\section*{Gate and drain noise: the sign of the correlation}

\subsection*{Device and conventions}

A square-law silicon nMOSFET is biased in strong inversion at the onset of saturation, $V_{DS}\to V_{GT}=V_{GS}-V_T$. The coordinate $x=sL$ runs from source to drain. Mobility $\mu$, threshold $V_T$ and depletion charge are constant, overlap capacitances are left out, and all terminals are shorted for ac. The calculation keeps the lowest order in $\omega$.

Phasors carry $e^{+j\omega t}$, the currents $i_g$ and $i_d$ are positive \emph{into} their terminals, and spectra are one-sided. The correlation coefficient is
\begin{equation}
c=\frac{S_{gd}}{\sqrt{S_g S_d}},\qquad S_{gd}\,\Delta f=\langle i_g i_d^*\rangle .
\end{equation}

The channel conductance times length is $g=W\mu C_{ox}(V_{GT}-V)$. Since $g\,dV/dx$ is constant along the channel, with $V(0)=0$ and $V(L)=V_{GT}$,
\begin{equation}
g=g_0u,\qquad u=\sqrt{1-s},\qquad g_0=W\mu C_{ox}V_{GT},\qquad g_m=\frac{g_0}{L}.
\end{equation}

\subsection*{A wrong attempt}

\textbf{This attempt contains an error, and its final answer is wrong.}

Count the channel current $i_x$ and the thermal noise source $\eta$ along $+x$. A potential fluctuation $v$ then obeys
\begin{equation}
i_x=-\frac{d(gv)}{dx}+\eta,\qquad
\langle\eta(x)\eta^*(x')\rangle=4kTg(x)\,\delta(x-x')\,\Delta f .
\end{equation}
The product $gv$ vanishes at both ends, so integration gives the current, which is taken as the drain current:
\begin{equation}
i_x=\frac1L\int_0^L\eta\,dx,\qquad i_d=i_x\quad\text{(wrong attempt)}.
\end{equation}

\textbf{Predict:} a positive $v$ reduces the voltage across the oxide. What is the sign of the gate charge $q_g$?

It is negative: $q_g=-WC_{ox}\int_0^L v\,dx$. Integrating once more, $gv=\int_0^x\eta\,dx'-x\,i_x$. Exchanging the order of integration and using
\begin{equation}
\int_0^1\frac{s\,ds}{\sqrt{1-s}}=\frac43,\qquad \int_{s'}^1\frac{ds}{\sqrt{1-s}}=2\sqrt{1-s'}
\end{equation}
gives
\begin{equation}
q_g=\frac{WLC_{ox}}{g_0}\int_0^L K\eta\,dx,\qquad K=\frac43-2u .
\end{equation}
With $i_g=j\omega q_g$ and $\int_0^1Ku\,ds=\frac89-1=-\frac19$, the attempt ends at
\begin{equation}
S_{gd}=-\frac{j\omega}{9}\,4kT\,WLC_{ox},\qquad c=-j\sqrt{\frac5{32}}\quad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

Put the whole noise source in a thin slice at the source end, with $\int\eta\,dx=-g_0\epsilon$ and $\epsilon>0$. Across the slice $gv$ changes by $-g_0\epsilon$, so the channel beyond it starts at potential $-\epsilon$ instead of zero.

\textbf{Predict:} do the drain current and the gate charge rise or fall?

The channel now behaves as if its overdrive were $V_{GT}+\epsilon$. The dc laws
\begin{equation}
I_D=\frac{W\mu C_{ox}}{2L}V_{GT}^2,\qquad Q_G=\frac23WLC_{ox}V_{GT}+\text{const}
\end{equation}
give, to first order,
\begin{equation}
i_d=+g_m\epsilon,\qquad q_g=+\frac23WLC_{ox}\,\epsilon .
\end{equation}
Both rise. In the wrong attempt, $K=-\frac23$ at the source end reproduces this $q_g$, but the drain current comes out as $-g_m\epsilon$.

\subsection*{The faulty line}

The gate charge passes the test, so the fault lies in $i_d=i_x$. A current along $+x$ leaves the channel through the drain terminal, whereas $i_d$ was defined as entering there. The mended line is
\begin{equation}
i_d=-i_x=-\frac1L\int_0^L\eta\,dx .
\end{equation}

\textbf{Predict:} which of $S_g$, $S_d$ and $S_{gd}$ change?

The autospectra are quadratic in one current each and stay as they are. The cross spectrum changes sign.

\subsection*{The mended derivation}

The expression for $q_g$ stands. Combining it with the mended $i_d$,
\begin{equation}
S_{gd}=-j\omega\,4kT\,WLC_{ox}\int_0^1Ku\,ds
=+\frac{j\omega}{9}\,4kT\,WLC_{ox}.
\end{equation}
The autospectra follow from $\int_0^1u\,ds=\frac23$ and $\int_0^1K^2u\,ds=\frac{16}{135}$:
\begin{equation}
S_d=\frac23\,4kTg_m,\qquad
S_g=\frac{16}{135}\,4kT\,\frac{(\omega WLC_{ox})^2}{g_m}.
\end{equation}
Therefore
\begin{equation}
\boxed{c=\frac{j/9}{\sqrt{(16/135)(2/3)}}=+j\sqrt{\frac5{32}}}
\end{equation}
with modulus 0.395.

\textbf{Predict:} what happens if the conjugate is moved to $i_g$?

Then $\langle i_g^*i_d\rangle=\langle i_gi_d^*\rangle^*$, and the coefficient becomes $-j\sqrt{5/32}$. Phasors with $e^{-j\omega t}$ also reverse the sign, because $i_g=-j\omega q_g$. Making both changes restores $+j$. The positive sign of $\langle q_gi_d^*\rangle$ is the same in all these cases.

\subsection*{Size of the error}

Reversing $c$ produces an error of modulus $2|c|$, which is 0.791, or twice the modulus of the correct value.

Take a model transistor at 300 K with $W=$ 10 $\mu$m and $L=$ 1 $\mu$m. Its assumed parameters are $C_{ox}=$ 0.005 F/m$^2$, $\mu=$ 400 cm$^2$/(V\,s) and $V_{GT}=$ 0.5 V. They give $g_m=$ 1 mA/V. At 100 MHz the parameter $\omega WLC_{ox}/g_m$ is 0.0314, and the correct cross spectrum is $+j$ times 5.78 × 10⁻²⁶ A$^2$/Hz.

Now replace the ac short at the gate by a capacitor $C_s$ to the source, keeping the dc bias. The gate capacitance is $C_{gs}=\frac23WLC_{ox}$. Charge balance, $q_g+C_{gs}v_g=-C_sv_g$, fixes the gate voltage, and the drain current becomes
\begin{equation}
i_{out}=i_d+g_mv_g=i_d-\frac{g_mq_g}{C_s+C_{gs}} .
\end{equation}

\textbf{Predict:} does the correlation raise or lower the output noise?

Since $q_g$ and $i_d$ are positively correlated, it lowers the noise. With $r=WLC_{ox}/(C_s+C_{gs})$,
\begin{equation}
\frac{S_{out}}{4kTg_m}=\frac23-\frac{2r}{9}+\frac{16r^2}{135}.
\end{equation}
The wrong sign of $c$ turns the middle term into $+2r/9$. For $C_s=$ 50 fF the correct result is 0.576 and the wrong one 0.843, so the slip overstates the output noise power of this model by 46.3\,\%.

The correct output noise stays below the level of the drain noise alone and passes through a shallow minimum, while the wrong sign puts it above that level, most of all at small $C_s$. The curves show $S_{out}/(4kTg_m)$ against $C_s$ for both signs of $c$, with $WLC_{ox}$ held at 50 fF. Towards large $C_s$ they approach each other, as the gate voltage fluctuates less.

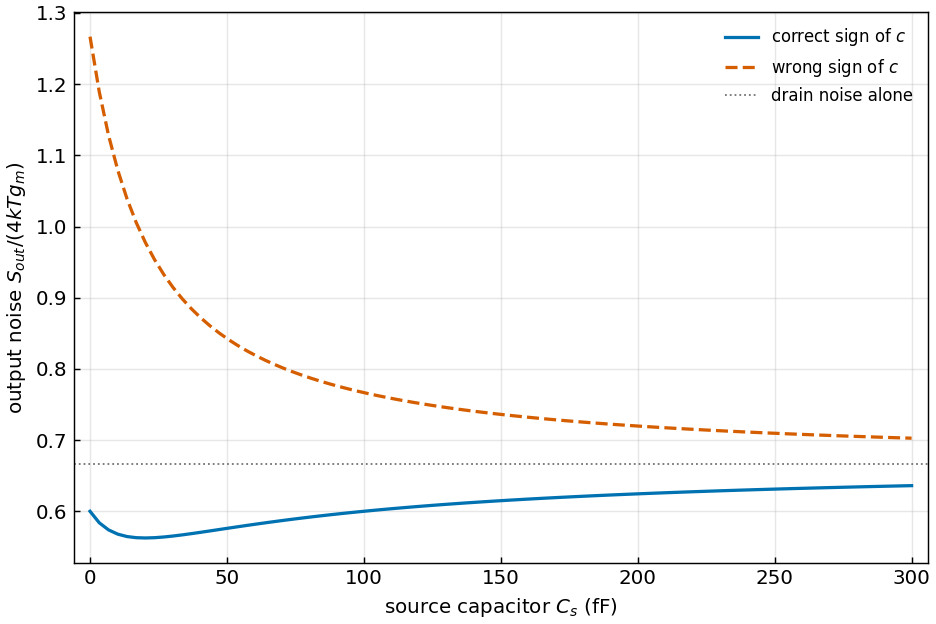

\subsection*{Two further bias states}

At $V_{DS}=0$ in strong inversion, $g$ is uniform and $K$ is replaced by $s-\frac12$. Its integral vanishes, so $c=0$ at this order in $\omega$.

In weak-inversion saturation, let the mobile charge per length have magnitude $N=N_0(1-s)$ and move by diffusion with constant $D$. Let the gate charge respond as $q_g=\kappa\int_0^L n\,dx$, where $n$ is the fluctuation of $N$ and $\kappa>0$ is constant. From $i_x=D\,dn/dx+\eta$, with $n=0$ at both ends, the kernel is again $s-\frac12$, now weighted by $1-s$. With $i_d=-i_x$,
\begin{equation}
c=\frac{-j\int_0^1(s-\frac12)(1-s)\,ds}{\sqrt{\int_0^1(s-\frac12)^2(1-s)\,ds\int_0^1(1-s)\,ds}}
=\frac{j/12}{\sqrt{(1/24)(1/2)}}=+\frac{j}{\sqrt3}.
\end{equation}